\section*{Repeated correction in area-selective deposition: does an island's age matter?}

\subsection*{Question}

A supercycle of area-selective atomic layer deposition consists of a deposition block followed by one correction step. The deposition block creates new islands on the inhibited surface with mean number $n_0$ per area. The correction step removes islands. Densities are counted directly after the correction step, and the surface starts without islands.

New islands land independently and uniformly, each island survives or is removed independently of the others, islands do not merge, and $n_0$ does not depend on the islands already present. A die works if and only if its critical area $A$ holds no residual island.

A large logic die has $A=$ 0.5~cm$^2$ and a required yield $Y=$ 0.99. The model uses an assumed creation density $n_0=$ 1000~cm$^{-2}$ per supercycle.

\begin{enumerate}
\item[(a)] Let every island survive a correction with the same probability $s$, where $0<s<1$. Derive the limiting density and the largest permitted $s$. Identify the step that uses equal survival. [6 marks]
\item[(b)] Let an island that has already survived a correction survive each later one with probability $s+\delta$. Derive the first correction to the density. [6 marks]
\item[(c)] Derive the new limit on $s$. [4 marks]
\item[(d)] Evaluate the correction for an assumed $\delta=$ 0.2. [4 marks]
\end{enumerate}

\subsection*{Solution (a): equal survival}

Let $N_m$ be the mean density after correction $m$, with $N_0=0$. Before this correction the surface carries $N_{m-1}$ old islands and $n_0$ new ones per area. Each group is multiplied by its own survival probability. Equal survival makes the two factors identical, so that $s$ can be taken outside the bracket:
\begin{equation}
N_m=s\,n_0+s\,N_{m-1}=s\,(n_0+N_{m-1}).
\end{equation}
This is the step at which the assumption enters. Iteration gives a geometric sum,
\begin{equation}
N_m=n_0\sum_{k=1}^{m}s^k
\quad\longrightarrow\quad
N^{(0)}=\frac{n_0 s}{1-s}\qquad(m\to\infty).
\end{equation}

The number of new islands in $A$ is Poisson distributed. Independent removal leaves a Poisson distribution, and so does the addition of independent groups from different supercycles. The probability of finding no residual island is therefore $\exp(-AN)$. The yield requirement becomes
\begin{equation}
N\le D,\qquad D=-\frac{\ln Y}{A}.
\end{equation}
Since $N_m$ rises towards $N^{(0)}$, the requirement holds after every number of supercycles if and only if $N^{(0)}\le D$. Solving $n_0s\le D(1-s)$ for $s$ gives
\begin{equation}
s\le s_0=\frac{D}{n_0+D}.
\end{equation}
For this die, $D=$ 0.0201~cm$^{-2}$ and $s_0=$ 20.1 per million. The required removal efficiency $1-s_0$ is 99.99799\,\%.

\subsection*{Solution (b): survival that depends on age}

A positive $\delta$ describes a survivor that is harder to remove than a new island. Take $\delta\ge0$ and $s+\delta<1$. The two groups now keep separate factors:
\begin{equation}
N_m=s\,n_0+(s+\delta)\,N_{m-1}.
\end{equation}
Iteration from $N_0=0$ gives
\begin{equation}
N_m=s\,n_0\,\frac{1-(s+\delta)^m}{1-s-\delta}.
\end{equation}
The power tends to zero, so a limiting density $N$ exists and satisfies
\begin{equation}
N=s\,n_0+(s+\delta)N.
\end{equation}

For the first correction, write $N=N^{(0)}+\delta N^{(1)}+O(\delta^2)$ and collect the terms linear in $\delta$:
\begin{equation}
N^{(1)}=sN^{(1)}+N^{(0)}
\quad\Rightarrow\quad
N^{(1)}=\frac{N^{(0)}}{1-s}.
\end{equation}
Hence
\begin{equation}
N=N^{(0)}\left[1+\frac{\delta}{1-s}+O(\delta^2)\right].
\end{equation}

The balance can also be solved without expansion:
\begin{equation}
N=\frac{n_0s}{1-s-\delta}.
\end{equation}
Subtracting the first-order form gives the remainder relative to $N^{(0)}$,
\begin{equation}
\frac{N}{N^{(0)}}-1-\frac{\delta}{1-s}
=\frac{\delta^2}{(1-s)(1-s-\delta)}.
\end{equation}
The remainder is positive for $\delta>0$, so the first-order form then underestimates the density.

\subsection*{Solution (c): new limit on first survival}

Within each supercycle's group of islands, survival is still independent from island to island. The residual count therefore remains Poisson distributed, and the condition $N\le D$ is unchanged. As $N_m$ does not decrease with $m$, the limiting density again decides. Inserting the full result gives
\begin{equation}
n_0s\le D(1-s-\delta)
\quad\Rightarrow\quad
s\le s_1=\frac{D(1-\delta)}{n_0+D}=(1-\delta)\,s_0 .
\end{equation}
At fixed $\delta$, the permitted first survival probability falls by the fraction $\delta$. This relation is linear in $\delta$ without any expansion. It also meets the condition for a limit, because $1-s_1-\delta=(1-\delta)(1-s_0)>0$ for $\delta<1$.

\subsection*{Solution (d): size for the logic die}

Suppose the process was designed with equal survival and runs at $s=s_0$, while its survivors have the assumed $\delta=$ 0.2. The first-order term raises the residual density by 20.0\,\%. The full result raises it by 25.0\,\%. The difference is the remainder derived in (b).

The plot below shows both forms of the limiting density, divided by the permitted density $D$, as functions of $\delta$ at fixed $s=s_0=$ 20.1~per million and $n_0=$ 1000~cm$^{-2}$. Both start at the permitted limit for $\delta=0$ and exceed it for every positive $\delta$. The first-order form follows the full result at small $\delta$ and falls increasingly below it as $\delta$ grows.

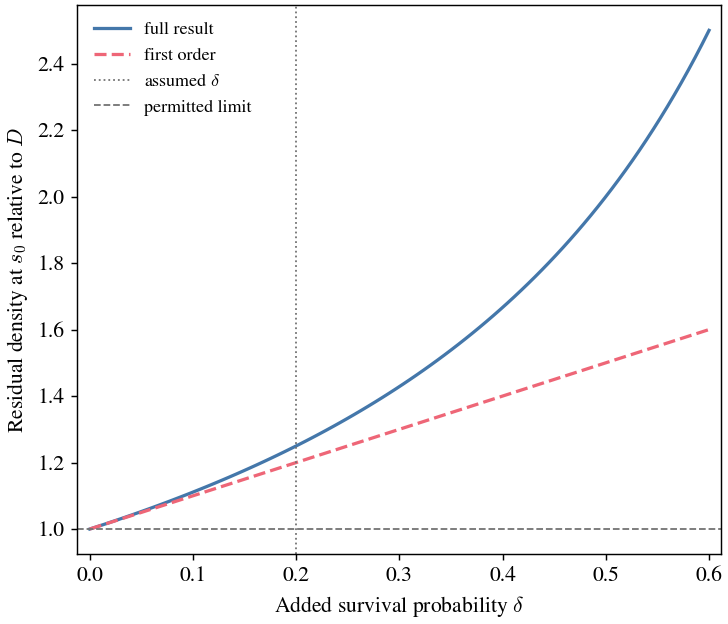

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & $\delta=0$ & First order & Full result\\
\hline
Density at $s_0$ (cm$^{-2}$) & 0.0201 & 0.0241 & 0.0251\\
Yield at $s_0$ & 0.99 & 0.9880 & 0.9875\\
Permitted $s$ (per million) & 20.1 & 16.1 & 16.1\\
\hline
\end{tabular}
\end{center}

The expected fraction of failed dies rises from 1\,\% to 1.25\,\%, so the design misses its yield requirement. To restore it at the same $\delta$, the removal efficiency for new islands must be raised to 99.99839\,\%.

The balance in (b) shows where the additional islands come from. Of the limiting density $N$, the part $s\,n_0$ has survived one correction and the part $(s+\delta)N$ has survived more than one. The older share is therefore $s+\delta$. At $s=s_0$ it is 20.1 per million for equal survival and 20.0\,\% for the assumed $\delta$. A small $s$ therefore does not by itself justify equal survival: the relative correction $\delta/(1-s)$ tends to $\delta$, not to zero, as $s\to0$.

These percentages belong to the model with the assumed $n_0$ and $\delta$. The justification required for the equal-survival formula is a small $\delta/(1-s)$, which calls for the survival probability of islands that have already passed one correction.